A static field $\lambda z$ mixes occupied and virtual orbitals of a Hartree–Fock barium atom (def2-TZVP, core potential). For real mixing amplitudes $u$, the energy changes to second order by $2\lambda f\cdot u+u\cdot Pu$, where $f$ holds the spin-orbital transition elements of $z$ and $P$ is the stiffness against real rotations. Minimizing gives $-\lambda^2|P^{-1/2}f|^2$. Equating this to $-\alpha\lambda^2/2$ gives the polarizability:

$$\alpha=2\,|P^{-1/2}f|^2 .$$

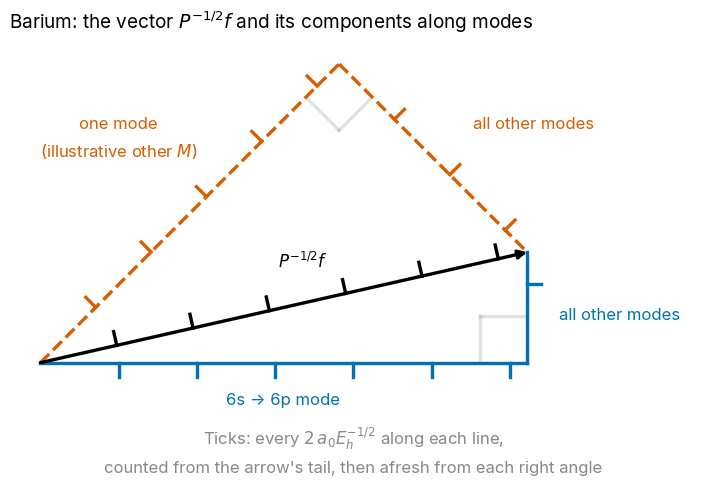

The black arrow therefore fixes $\alpha$: read its length from the ticks, square it and double it. The result is in atomic units.

The excitation modes of the random-phase approximation with exchange lie along the orthonormal eigenvectors of $P^{1/2}MP^{1/2}$, where $M$ is the stiffness against imaginary rotations. Changing $M$ turns these axes but leaves the arrow alone. Each coloured path thus meets the arrow's tip after a right angle, and its two squared sides must return your $\alpha/2$. The orange path stands for an invented $M$, so use it only to check the geometry.

The blue path also gives the cost of truncation. Its short side is about 2.8 units long, so a sum that keeps only 6s → 6p misses $2\times2.8^2\approx16$ atomic units of $\alpha$. On the orange path, the same one-mode truncation would cost almost six times as much.